# The slip $E=2\varepsilon$: a wrong energy for H⁻ and its repair

The attempt below is **wrong**: it takes the total energy of two electrons in one orbital to be twice the orbital energy. Its other steps are sound and are reused in the repair.

## Premises

Two nonrelativistic electrons move around a fixed point nucleus of charge $Z$. We use atomic units, with lengths in Bohr radii $a_0$ and energies in hartree, $E_h$ = 27.211 eV. The energy is zero when both electrons are at rest, infinitely far from the nucleus and from each other. The Hamiltonian is

$$H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r},$$

where $r_{12}$ is the distance between the electrons. Both occupy one real, normalized orbital $\phi$, with spin functions $\alpha$ and $\beta$ coupled to a singlet:

$$\Psi=\phi(1)\,\phi(2)\,\frac{\alpha(1)\beta(2)-\beta(1)\alpha(2)}{\sqrt2}.$$

Since $H$ does not act on spin, the normalized spin factor drops out of $\langle H\rangle$. We write $\langle h\rangle=\langle\phi|h|\phi\rangle$ and define the repulsive potential of one electron's charge cloud, and its average over the other electron, by

$$J_\phi(\mathbf r)=\int\frac{\phi(\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad J=\langle\phi|J_\phi|\phi\rangle .$$

For the hydrogen anion H⁻, $Z=1$.

## The wrong attempt

**Step 1: vary the orbital.** A small real change $\delta\phi$ with $\langle\delta\phi|\phi\rangle=0$ preserves the norm to first order. The orbital appears twice in the bra and twice in the ket of $\langle H\rangle$, which gives four equal terms:

$$\delta\langle H\rangle=4\,\langle\delta\phi(1)\,\phi(2)|H|\phi(1)\,\phi(2)\rangle=4\,\langle\delta\phi|h+J_\phi|\phi\rangle. \tag{1}$$

The term from $h(2)$ vanishes because it carries the factor $\langle\delta\phi|\phi\rangle$. If (1) is zero for every allowed $\delta\phi$, then $(h+J_\phi)\phi$ is proportional to $\phi$:

$$(h+J_\phi)\,\phi=\varepsilon\,\phi. \tag{2}$$

This is the Hartree equation. It is also the Hartree-Fock equation, because $\Psi$ is the Slater determinant of $\phi\alpha$ and $\phi\beta$. The closed-shell Fock operator is $h+2J_\phi-K_\phi$, with the exchange operator

$$(K_\phi f)(\mathbf r)=\phi(\mathbf r)\int\frac{\phi(\mathbf r')f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

Putting $f=\phi$ gives $K_\phi\phi=J_\phi\phi$, so on the occupied orbital the Fock operator acts as $h+J_\phi$. Projecting (2) on $\phi$ gives the orbital energy,

$$\varepsilon=\langle h\rangle+J. \tag{3}$$

**Step 2: choose a scaled 1s orbital.** Restrict $\phi$ to the family $\phi_\zeta=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ with $\zeta>0$. Its kinetic energy is $\zeta^2/2$ and its mean inverse radius is $\zeta$, so $\langle h\rangle=\zeta^2/2-Z\zeta$. Adding the potentials of the spherical shells inside and outside the radius $r$ gives

$$J_\phi(r)=\frac{4\zeta^3}{r}\int_0^r s^2e^{-2\zeta s}\,ds+4\zeta^3\int_r^\infty s\,e^{-2\zeta s}\,ds=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.$$

Hold this potential fixed and place in it a 1s orbital of exponent $a$. The expectation value of $h+J_\phi$ is then

$$u(a,\zeta)=\frac{a^2}{2}-Za+\left[a-\frac{a^3(a+2\zeta)}{(a+\zeta)^3}\right].$$

The bracket is the repulsion. At $a=\zeta$ it equals $J=5\zeta/8$, and its derivative with respect to $a$ is $5/16$. Within the family, (1) vanishes when $\partial u/\partial a=0$ at $a=\zeta$. This self-consistency condition reads $\zeta-Z+5/16=0$, so for $Z>5/16$

$$\zeta=Z-\frac{5}{16}. \tag{4}$$

**Step 3: evaluate the orbital energy.** The scaled orbital does not satisfy (2) point by point: $(h+J_\phi)\phi/\phi$ contains the term $(\zeta-Z)/r$, which diverges at the nucleus while $J_\phi$ stays finite. For this orbital we therefore define $\varepsilon$ as the expectation value (3). Inserting (4),

$$\varepsilon=\frac{\zeta^2}{2}-Z\zeta+\frac{5\zeta}{8}=-\frac{\zeta}{2}\left(Z-\frac{15}{16}\right). \tag{5}$$

For H⁻, $\zeta$ = 0.6875 and $\varepsilon$ = −0.02148 hartree.

**Step 4 (wrong): add the orbital energies.** "There are two electrons, each with energy $\varepsilon$, so the total is"

$$E_{\text{wrong}}=2\varepsilon=-\zeta\left(Z-\frac{15}{16}\right). \tag{6}$$

The **wrong answer** for H⁻ is −0.04297 hartree, or −1.17 eV.

## The symptom: the virial theorem fails

The value (6) lies far above the hydrogen atom's ground-state energy of $-1/2$ hartree. That does not establish a mistake, since the variational principle allows a trial energy to lie anywhere above the ground state. A decisive check has to be one that the trial function itself must pass.

Scaling supplies such a check. Let $T$ be the kinetic energy of both electrons and $V$ the total Coulomb energy. Replacing $\zeta$ by $\lambda\zeta$ divides all lengths by $\lambda$, so

$$\langle H\rangle_\lambda=\lambda^2T+\lambda V.$$

Step 2 made $\langle H\rangle$ stationary under this change at $\lambda=1$. Hence $2T+V=0$, and the total energy must obey the virial relation

$$E=T+V=-T.$$

Here $T=\zeta^2$, which is 0.4727 hartree for H⁻. The wrong energy is smaller in magnitude than that by a factor of 11. The residual, which should be zero, is

$$E_{\text{wrong}}+T=\zeta\left(\zeta-Z+\frac{15}{16}\right)=\frac{5\zeta}{8}=J.$$

The surplus is one whole electron-electron repulsion.

## The faulty line

The fault is the equality $E=2\varepsilon$ in (6). By (3), the orbital energy of electron 1 includes its full repulsion with electron 2. The orbital energy of electron 2 includes that same repulsion again. Their sum is

$$2\varepsilon=2\langle h\rangle+2J=\left\langle\Psi\left|\,h(1)+h(2)+\frac{2}{r_{12}}\,\right|\Psi\right\rangle,$$

the expectation value of a Hamiltonian with the repulsion doubled. Two electrons form one pair, and $H$ contains $1/r_{12}$ once.

## The mended derivation

Keep Steps 1 to 3 and take the energy from its definition, $E=\langle\Psi|H|\Psi\rangle$. Each one-electron term gives $\langle h\rangle$, and the single pair term gives $J$. Eliminating $\langle h\rangle$ with (3),

$$\boxed{E=2\langle h\rangle+J=2\varepsilon-J.} \tag{7}$$

This holds for any normalized orbital with $\varepsilon$ defined by (3), and so for a solution of (2) as well.

For the scaled 1s orbital, (7) becomes

$$E(\zeta)=\zeta^2-2Z\zeta+\frac{5\zeta}{8}=\left(\zeta-Z+\frac{5}{16}\right)^2-\left(Z-\frac{5}{16}\right)^2.$$

The minimum lies at the exponent (4), so direct minimization agrees with the self-consistency condition. There

$$\boxed{E=-\zeta^2=-\left(Z-\frac{5}{16}\right)^2,}$$

and the virial relation $E=-T$ is satisfied. For H⁻ the mended energy is −0.4727 hartree.

## The size of the error

The error is $E_{\text{wrong}}-E=J=5\zeta/8$. To judge it, we compare both energies with the ground-state energy of the one-electron atom, $E_1=-Z^2/2$, which is the threshold for losing an electron.

The same numbers describe a model semiconductor donor of unit charge holding two electrons. Assume a single isotropic parabolic band with effective mass $m^*$ = 0.3 $m_e$, and an assumed relative permittivity $\kappa$ = 12 that screens all Coulomb terms. Energies are counted from the band edge. The Hamiltonian is then $H$ with $Z=1$, in the length unit $a_0\kappa\,m_e/m^*$ = 2.12 nm and the energy unit $E_h\,m^*/(m_e\kappa^2)$ = 56.7 meV.

| Quantity | H⁻ (hartree) | H⁻ (eV) | Model donor (meV) |
|---|---|---|---|
| Wrong total, $2\varepsilon$ | -0.0430 | -1.17 | -2.44 |
| Mended total, $E=2\varepsilon-J$ | -0.4727 | -12.86 | -26.80 |
| **Error, $J$** | 0.4297 | 11.69 | 24.36 |
| One-electron energy, $E_1$ | -0.5000 | -13.61 | -28.35 |
| Wrong gap, $2\varepsilon-E_1$ | 0.4570 | 12.44 | 25.91 |
| Mended gap, $E-E_1$ | 0.0273 | 0.74 | 1.55 |

The error amounts to 90.9 % of $|E|$, and it inflates the gap to the hydrogen atom by a factor of 16.7.

The mended energy still lies above $E_1$, although $\varepsilon$ is negative. Equations (3) and (7) explain this. They give $E=\langle h\rangle+\varepsilon$, so $-\varepsilon$ is the energy needed to remove one electron while the other stays frozen in $\phi_\zeta$. The remaining electron can then contract from exponent $\zeta$ to exponent $Z$, which releases $\langle h\rangle-E_1=(Z-\zeta)^2/2$. Therefore

$$E-E_1=\varepsilon+\frac12\left(\frac{5}{16}\right)^2.$$

For H⁻ the frozen removal costs 0.585 eV and the contraction releases 1.33 eV, leaving $E$ above the hydrogen atom by 0.744 eV. Because $E$ is an upper bound to the lowest energy of $H$, this positive gap does not show that H⁻ is unbound. It shows that a doubly occupied scaled 1s orbital cannot reach below the detachment threshold for any exponent.

The total energy of H⁻ ($Z=1$) is plotted against the exponent $\zeta$ in its wrong form $2\varepsilon$ and its mended form $E=2\varepsilon-J$, together with the virial value $-T=-\zeta^2$. At the self-consistent exponent $\zeta$ = 0.6875 the mended curve crosses $-T$ and has its minimum, which stays 0.0273 hartree above the threshold $E_1$. The wrong curve lies higher by $J=5\zeta/8$, which is 0.4297 hartree at that exponent.

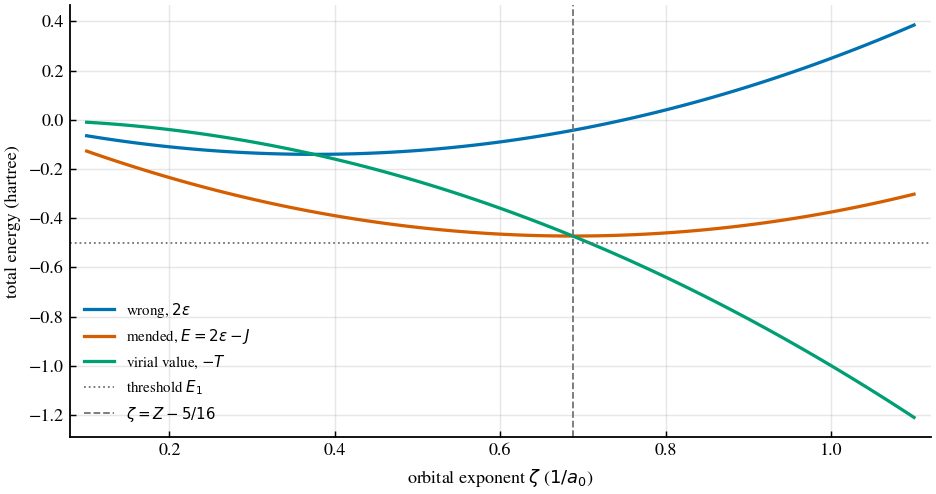

